# The warped Mexican hat of the $E\otimes e$ problem

In an octahedral complex, with the electronic Hamiltonian taken to second order in the distortion, an orbital doublet $E_g$ coupled to a doubly degenerate distortion $e_g$ has two adiabatic energy sheets,

$$E_\pm(\rho,\phi)=\tfrac12K\rho^2\pm\rho\sqrt{F^2+G^2\rho^2+2FG\rho\cos3\phi}.$$

Here $\rho$ is the amplitude of the distortion and $\phi$ specifies its shape. $K$ is the force constant, and $F$ and $G$ are the linear and quadratic coupling constants. We derive this formula from the symmetry of the complex, then find the minima of the lower sheet and the barriers between them.

## 1. Premises

The results hold for the model defined by six premises.

- **P1, geometry.** In the reference configuration six identical ligands lie at distance $d_0$ from a central ion, on the $\pm x$, $\pm y$ and $\pm z$ axes. The point group is $O_h$.
- **P2, fixed nuclei.** Nuclear positions are parameters, and the nuclear kinetic energy is omitted. "Energy" means an eigenvalue of the electronic Hamiltonian, with the nuclear repulsion included.
- **P3, one doublet.** The electronic problem is a $2\times2$ matrix $H$ acting on an orbital doublet $E_g$, in a real basis that does not depend on the distortion. There is no spin-dependent term and no magnetic field, so $H$ is real and symmetric.
- **P4, one distortion pair.** The ligands move along the two bond-stretching coordinates of symmetry $e_g$. All other coordinates keep their reference values.
- **P5, second order.** The elements of $H$ are polynomials of degree at most two in these coordinates.
- **P6, parameter range.** The constants defined in Section 4 satisfy $F\neq0$ and $K>2|G|$.

## 2. Basis and coordinates

The orthonormal electronic states $|\theta\rangle$ and $|\varepsilon\rangle$, taken in this order, transform like the functions

$$\theta=\frac{2z^2-x^2-y^2}{\sqrt6},\qquad \varepsilon=\frac{x^2-y^2}{\sqrt2}.$$

Let both ligands on the $x$ axis move outward by $u_x$, and define $u_y$ and $u_z$ in the same way. The sum $u_x+u_y+u_z$ measures the totally symmetric breathing motion, which is zero by P4. The two remaining coordinates are

$$Q_\theta=\frac{2u_z-u_x-u_y}{\sqrt3}=\rho\cos\phi,\qquad Q_\varepsilon=u_x-u_y=\rho\sin\phi,$$

with $\rho\ge0$. Solving these two equations together with the zero-sum condition gives

$$u_z=\frac{\rho}{\sqrt3}\cos\phi,\quad u_x=\frac{\rho}{\sqrt3}\cos\left(\phi-\frac{2\pi}{3}\right),\quad u_y=\frac{\rho}{\sqrt3}\cos\left(\phi+\frac{2\pi}{3}\right).\tag{1}$$

It follows that $2(u_x^2+u_y^2+u_z^2)=\rho^2$, so $\rho^2$ is the sum of the squared displacements of the six ligands. The coordinates are therefore lengths, without mass weighting. The direction $\phi=0$ is an elongation along $z$, and $\phi=\pi$ is a compression along $z$.

## 3. What symmetry requires of the matrix

Each of the 48 operations of $O_h$ permutes the three axes and may reverse some of them. A reversal changes neither the squares $x^2,y^2,z^2$ nor the displacements $u_x,u_y,u_z$. The group thus acts on our states and coordinates through the six permutations of the axes. One cyclic permutation and one exchange generate all six, so it is enough to impose these two.

**Cyclic permutation.** Take the threefold rotation that carries $z$ into $x$, $x$ into $y$ and $y$ into $z$. The new displacements are $u_x'=u_z$, $u_y'=u_x$ and $u_z'=u_y$, which by (1) means $\phi\to\phi+2\pi/3$. The basis functions become

$$\theta\to\frac{2x^2-y^2-z^2}{\sqrt6}=-\frac{1}{2}\theta+\frac{\sqrt3}{2}\varepsilon,\qquad \varepsilon\to\frac{y^2-z^2}{\sqrt2}=-\frac{\sqrt3}{2}\theta-\frac{1}{2}\varepsilon.$$

Coordinates and states therefore transform with the same matrix,

$$R(\alpha)=\begin{pmatrix}\cos\alpha&-\sin\alpha\\ \sin\alpha&\cos\alpha\end{pmatrix},\qquad\alpha=\frac{2\pi}{3}.$$

**Exchange.** A fourfold rotation about $z$ exchanges the $x$ and $y$ axes. It leaves $\theta$ and $Q_\theta$ unchanged and reverses $\varepsilon$ and $Q_\varepsilon$. Its matrix is $\mathrm{diag}(1,-1)$ for both pairs, and it sends $\phi\to-\phi$.

Applying an operation to nuclei and electrons together leaves the Hamiltonian unchanged. If $D$ is the matrix of the operation and $Q=(Q_\theta,Q_\varepsilon)$, this invariance reads

$$H(DQ)=D\,H(Q)\,D^{\mathsf T}.\tag{2}$$

By P3 we can expand $H$ in the unit matrix and two real Pauli matrices, with real coefficients:

$$H=h_0\mathbb 1+h_3\sigma_3+h_1\sigma_1,\qquad \sigma_3=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\quad\sigma_1=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

Matrix multiplication gives

$$R\sigma_3R^{\mathsf T}=\sigma_3\cos2\alpha+\sigma_1\sin2\alpha,\qquad R\sigma_1R^{\mathsf T}=-\sigma_3\sin2\alpha+\sigma_1\cos2\alpha.$$

The pair $(h_3,h_1)$ thus turns through $2\alpha$ when the coordinates turn through $\alpha$. The exchange keeps $\sigma_3$ and reverses $\sigma_1$. To write both statements compactly, introduce the complex quantities

$$q=Q_\theta+iQ_\varepsilon=\rho e^{i\phi},\qquad w=h_3+ih_1.$$

With $\alpha=2\pi/3$ and a star for complex conjugation, condition (2) becomes

$$h_0(e^{i\alpha}q)=h_0(q),\qquad w(e^{i\alpha}q)=e^{2i\alpha}w(q),\tag{3}$$

$$h_0(q^*)=h_0(q),\qquad w(q^*)=w(q)^*.\tag{4}$$

## 4. The coupling matrix

By P5, $h_0$ and $w$ are linear combinations of the monomials $q^m(q^*)^n$ with $m+n\le2$. These are linearly independent, so (3) applies to each term separately. The rotation multiplies a monomial by $e^{i(m-n)\alpha}$. A term can therefore appear in $h_0$ if $m-n\equiv0$ modulo 3, and in $w$ if $m-n\equiv2$ modulo 3.

| Monomial | Factor $e^{i(m-n)\alpha}$ | Allowed in |
|---|---|---|
| $1$ | $1$ | $h_0$ |
| $q$ | $e^{i\alpha}$ | neither |
| $q^*$ | $e^{2i\alpha}$ | $w$ |
| $q^2$ | $e^{2i\alpha}$ | $w$ |
| $qq^*$ | $1$ | $h_0$ |
| $(q^*)^2$ | $e^{i\alpha}$ | neither |

We remove the constant in $h_0$ by measuring energies from the undistorted doublet. Naming the three remaining coefficients gives

$$h_0=\tfrac12K\rho^2,\qquad w=Fq^*+Gq^2=F\rho e^{-i\phi}+G\rho^2e^{2i\phi}.\tag{5}$$

$K$ is real because $h_0$ is real. The second condition in (4) requires $Fq+G(q^*)^2=F^*q+G^*(q^*)^2$ for all $q$, so $F$ and $G$ are real too. Taking the real and imaginary parts of $w$ yields

$$H=\tfrac12K\rho^2\,\mathbb 1+\left[FQ_\theta+G(Q_\theta^2-Q_\varepsilon^2)\right]\sigma_3+\left[-FQ_\varepsilon+2GQ_\theta Q_\varepsilon\right]\sigma_1.\tag{6}$$

Equation (6) fixes our signs and factors. On the line $Q_\varepsilon=0$ the matrix is diagonal. The state $|\theta\rangle$ has slope $F$ at the origin and curvature $K+2G$, while $|\varepsilon\rangle$ has slope $-F$ and curvature $K-2G$. $F$ is an energy per length, and $K$ and $G$ are energies per length squared.

## 5. The two sheets

The characteristic equation of $H$ is $(E-h_0)^2=h_3^2+h_1^2=|w|^2$. From (5),

$$|w|^2=F^2\rho^2+G^2\rho^4+FG\rho^3\left(e^{3i\phi}+e^{-3i\phi}\right).$$

The eigenvalues $h_0\pm|w|$ are therefore

$$\boxed{E_\pm=\tfrac12K\rho^2\pm\rho S,\qquad S=\sqrt{F^2+G^2\rho^2+2FG\rho\cos3\phi}.}\tag{7}$$

The angular dependence comes from the cross term between linear and quadratic coupling, and it disappears if either constant is zero.

For the eigenvectors, write $w=|w|e^{i\gamma}$ at a point where $w\ne0$. Then $H-h_0\mathbb 1=|w|(\sigma_3\cos\gamma+\sigma_1\sin\gamma)$. The matrix in parentheses has eigenvalue $-1$ on the state

$$|-\rangle=-\sin\frac\gamma2\,|\theta\rangle+\cos\frac\gamma2\,|\varepsilon\rangle,\tag{8}$$

which is the electronic state of the lower sheet.

From here on we abbreviate $f=|F|$ and $g=|G|$. For $G\neq0$ we let $\eta=\pm1$ be the sign of $FG$, so that

$$S^2=(f-g\rho)^2+2fg\rho\,(1+\eta\cos3\phi).\tag{9}$$

The sheets touch where $\rho S=0$. One such point is the origin, where they separate linearly as $\pm f\rho$ and form a double cone. Both terms in (9) are non-negative, so $S=0$ requires both to vanish. For $G\ne0$ this gives three further touching points, at $\rho_c=f/g$ and $\cos3\phi=-\eta$. Away from these four points both sheets are smooth.

The lower sheet leaves the origin with slope $-f$ in every direction. Since $F\neq0$, the regular octahedron is unstable: this is the Jahn–Teller instability of the doublet.

## 6. Linear coupling: the flat trough

For $G=0$ we have $S=f$, and completing the square gives

$$E_-=\tfrac12K\rho^2-f\rho=\tfrac12K\left(\rho-\frac fK\right)^2-\tfrac12\frac{F^2}{K}.\tag{10}$$

The lower sheet is a surface of revolution with a central peak and a circular trough, the Mexican hat. The trough has radius $f/K$ and depth $\tfrac12F^2/K$. By (1), moving along it passes the elongation from the $z$ axis to the $x$ axis and then to the $y$ axis, at constant energy.

The electronic state changes along the way. Here $w=F\rho e^{-i\phi}$, so $\gamma$ decreases by $2\pi$ in one circuit. The real eigenvector (8), followed continuously, returns with its sign reversed.

## 7. Quadratic coupling: the warped trough

Now let $G\neq0$. At a smooth point, differentiation of (7) gives

$$\frac{\partial E_-}{\partial\phi}=\frac{3FG\rho^2\sin3\phi}{S}.\tag{11}$$

A stationary point must have $\sin3\phi=0$, so it lies on one of six rays from the origin, spaced by $\pi/3$. We call the three rays with $\cos3\phi=\eta$ *valley rays* and the three with $\cos3\phi=-\eta$ *ridge rays*. The two kinds alternate around the origin.

### Valley rays

On a valley ray $S=f+g\rho$, and the energy is

$$E_{\mathrm v}(\rho)=\tfrac12(K-2g)\rho^2-f\rho.$$

If $K\le2g$, this decreases without bound, which is the reason for the inequality in P6. For $K>2g$ we complete the square:

$$E_{\mathrm v}(\rho)=\tfrac12(K-2g)(\rho-\rho_0)^2-E_{\mathrm{JT}},$$

$$\boxed{\rho_0=\frac{|F|}{K-2|G|},\qquad E_{\mathrm{JT}}=\frac{F^2}{2(K-2|G|)}.}\tag{12}$$

For any angle, $S\le f+g\rho$, and hence $E_-(\rho,\phi)\ge E_{\mathrm v}(\rho)\ge-E_{\mathrm{JT}}$. Both inequalities become equalities precisely when the point lies on a valley ray at $\rho=\rho_0$. These three points are the global minima, and the Jahn–Teller energy $E_{\mathrm{JT}}$ is their depth below the undistorted doublet.

### Ridge rays

On a ridge ray $S=|f-g\rho|$, so the energy has two branches:

$$E_{\mathrm r}(\rho)=\begin{cases}\tfrac12(K+2g)\rho^2-f\rho,&\rho\le\rho_c,\\ \tfrac12(K-2g)\rho^2+f\rho,&\rho\ge\rho_c.\end{cases}$$

The inner branch has its minimum at radius $\rho_s$, with energy $-E_s$, where

$$\rho_s=\frac{f}{K+2g},\qquad E_s=\frac{F^2}{2(K+2g)}.\tag{13}$$

This point does lie on the inner branch, because $K+2g>g$ implies $\rho_s<\rho_c$. The outer branch has slope $(K-2g)\rho+f>0$ and contains no stationary point. Thus $-E_s$ is the lowest energy on the whole ridge ray.

### Curvatures

Since (11) vanishes all along each of the six rays, the mixed derivative $\partial^2E_-/\partial\rho\,\partial\phi$ vanishes there too. The principal curvatures at a stationary point are then the radial one, $k_\rho=\partial^2E_-/\partial\rho^2$, and the tangential one,

$$k_\phi=\frac1{\rho^2}\frac{\partial^2E_-}{\partial\phi^2}=\frac{9FG\cos3\phi}{S}.$$

At a minimum $S=f+g\rho_0=f(K-g)/(K-2g)$. At the stationary point of a ridge ray $S=f-g\rho_s=f(K+g)/(K+2g)$. Substitution gives the following values.

| Point | $k_\rho$ | $k_\phi$ |
|---|---|---|
| Valley ray, $\rho_0$ | $K-2g$ | $9g(K-2g)/(K-g)$ |
| Ridge ray, $\rho_s$ | $K+2g$ | $-9g(K+2g)/(K+g)$ |

The ridge points have one positive and one negative curvature, so they are saddle points.

The four touching points need a separate check because the derivatives do not exist there. The origin is not a minimum, as Section 5 showed. At the other three, $E_{\mathrm r}$ increases through $\rho_c$, so there are lower points just inside. The lower sheet therefore has three local minima and no others.

## 8. The barrier

For a continuous path joining two minima, take the highest value of $E_-$ on the path, measured from $-E_{\mathrm{JT}}$. We define the barrier $\Delta$ as the least such value over all paths.

**Lower bound.** The three ridge rays, together with the origin, divide the plane into three sectors with one minimum in each. A path between two minima must meet this boundary, where $E_-\ge-E_s$. Hence $\Delta\ge E_{\mathrm{JT}}-E_s$.

**A path that attains the bound.** Start at a minimum and move inward along its valley ray from $\rho_0$ to $\rho_s$; the energy $E_{\mathrm v}$ rises monotonically. Then follow the circle $\rho=\rho_s$ through an angle $\pi/3$ to the saddle point. On this arc $\eta\cos3\phi$ falls from $1$ to $-1$, so $S$ falls and the energy keeps rising until it reaches $-E_s$. The mirror image of this route descends to the next minimum. The highest point of the path is the saddle.

The barrier is consequently

$$\Delta=\frac{F^2}{2}\left(\frac1{K-2g}-\frac1{K+2g}\right)=\frac{2gF^2}{K^2-4g^2}.$$

Factoring out $E_{\mathrm{JT}}$ from (12) gives

$$\boxed{\Delta=\frac{4E_{\mathrm{JT}}|G|}{K+2|G|}.}\tag{14}$$

P6 implies $4g<K+2g$, so $\Delta<E_{\mathrm{JT}}$. Passing over a saddle costs less energy than passing through the regular octahedron. As $G\to0$, both $\rho_0$ and $\rho_s$ tend to $f/K$, while $\Delta$ and $k_\phi$ tend to zero, and we recover the flat trough (10).

## 9. The broken symmetry

For $FG>0$ the minima lie at $\phi=0$, $2\pi/3$ and $4\pi/3$. By (1) these are octahedra elongated along $z$, $x$ and $y$, with two bonds longer by $\rho_0/\sqrt3$ and four shorter by $\rho_0/(2\sqrt3)$. For $FG<0$ the minima lie at $\phi=\pi$, $5\pi/3$ and $\pi/3$, and the octahedra are compressed along $z$, $x$ and $y$. In each case the saddles have the opposite type of distortion.

Each minimum is left unchanged by the 16 operations that map its distinguished axis onto itself. They form the group $D_{4h}$. The remaining operations of $O_h$ carry it into the other two minima. The total number of minima equals the index $|O_h|/|D_{4h}|=3$.

At the minimum with distinguished axis $z$ we have $Q_\varepsilon=0$, so (6) is diagonal with $h_3=FQ_\theta+GQ_\theta^2$. The lower state is $|\theta\rangle$ if $h_3<0$ and $|\varepsilon\rangle$ if $h_3>0$. Inserting $Q_\theta=\eta\rho_0$ gives four cases.

| Sign of $F$ | Sign of $G$ | Shape | Lower state |
|---|---|---|---|
| $-$ | $-$ | elongated | $\theta$ |
| $+$ | $+$ | elongated | $\varepsilon$ |
| $-$ | $+$ | compressed | $\varepsilon$ |
| $+$ | $-$ | compressed | $\theta$ |

The splitting of the doublet at a minimum follows from (7) and (12):

$$E_+-E_-=2\rho_0(f+g\rho_0)=4E_{\mathrm{JT}}\,\frac{K-g}{K-2g}.\tag{15}$$

## 10. Numerical illustration: a model of Ni³⁺ in NaNiO₂

Counting sodium as Na⁺ and oxygen as O²⁻, charge neutrality of NaNiO₂ gives Ni³⁺, with seven $d$ electrons. We model this ion by a single regular NiO₆ octahedron, uncoupled from any neighbours, and assume the low-spin configuration $t_{2g}^6e_g^1$. The filled $t_{2g}$ shell is totally symmetric, so the term is ${}^2E_g$. The states $|\theta\rangle$ and $|\varepsilon\rangle$ have the single $e_g$ electron in $d_{z^2}$ and $d_{x^2-y^2}$ respectively.

We take four assumed parameters, and all results below belong to this model:

- force constant $K$ = 12 eV/Å²;
- linear coupling $F$ = −2.5 eV/Å;
- quadratic coupling $G$ = −0.5 eV/Å²;
- reference bond length $d_0$ = 2.0 Å.

These values satisfy P6. The negative $F$ means that an elongation along $z$ lowers the $d_{z^2}$ state. Since $FG>0$, the minima are elongated octahedra and the saddles are compressed ones. Equations (1), (12) and (13) and the curvatures of Section 7 give the following values.

| Quantity | Minimum, $\phi=0$ | Saddle, $\phi=\pi$ |
|---|---|---|
| Amplitude $\rho$ (Å) | 0.227 | 0.192 |
| Energy $E_-$ (meV) | −284 | −240 |
| Two bonds along $z$ (Å) | 2.131 | 1.889 |
| Four bonds along $x$ and $y$ (Å) | 1.934 | 2.056 |
| $k_\rho$ (eV/Å²) | 11 | 13 |
| $k_\phi$ (eV/Å²) | 4.30 | −4.68 |
| Occupied $e_g$ orbital | $d_{z^2}$ | $d_{x^2-y^2}$ |

The saddle in the table separates the minima elongated along $x$ and along $y$. At each minimum, (15) gives a splitting of 1.19 eV between the sheets.

With the same $K$ and $F$ but $G=0$, the model would have a flat trough of radius 0.208 Å and depth 260 meV. The quadratic coupling turns this trough into three wells of depth $E_{\mathrm{JT}}$ = 284 meV. By (14) they are separated by barriers of $\Delta$ = 43.7 meV, which is 15.4 % of the well depth.

How much does the quadratic coupling tilt the trough between elongation and compression? The figure shows the lower sheet along $Q_\varepsilon=0$ for $K$ = 12 eV/Å² and $F$ = −2.5 eV/Å, both with $G$ = −0.5 eV/Å² and with $G=0$, where the two sides of the central peak are equally deep. The warping lowers the elongated side ($Q_\theta>0$) to the minimum at $-E_{\mathrm{JT}}$ and raises the compressed side to $-E_s$, a saddle that looks like a minimum only in this cut; the distance between the two horizontal lines is the barrier $\Delta$ = 43.7 meV.

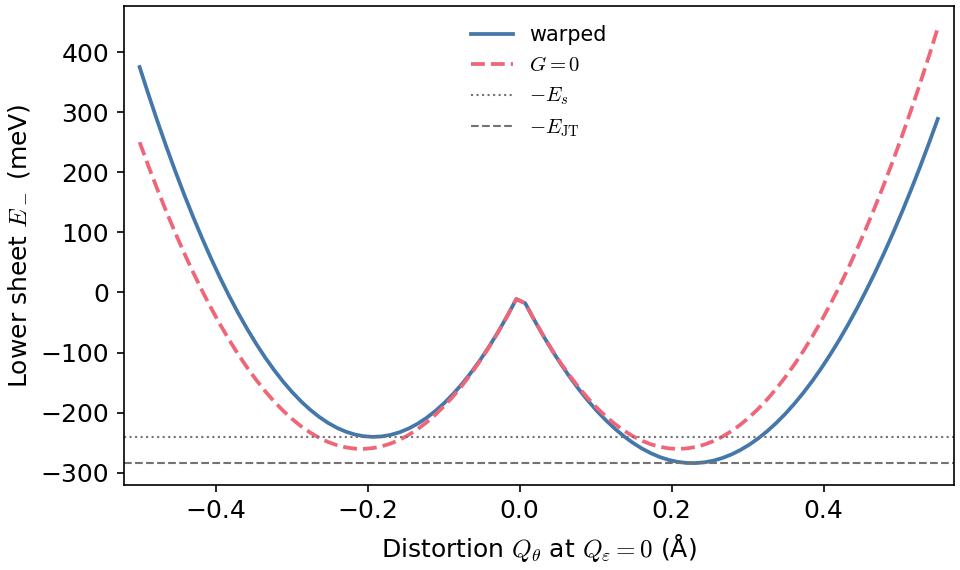

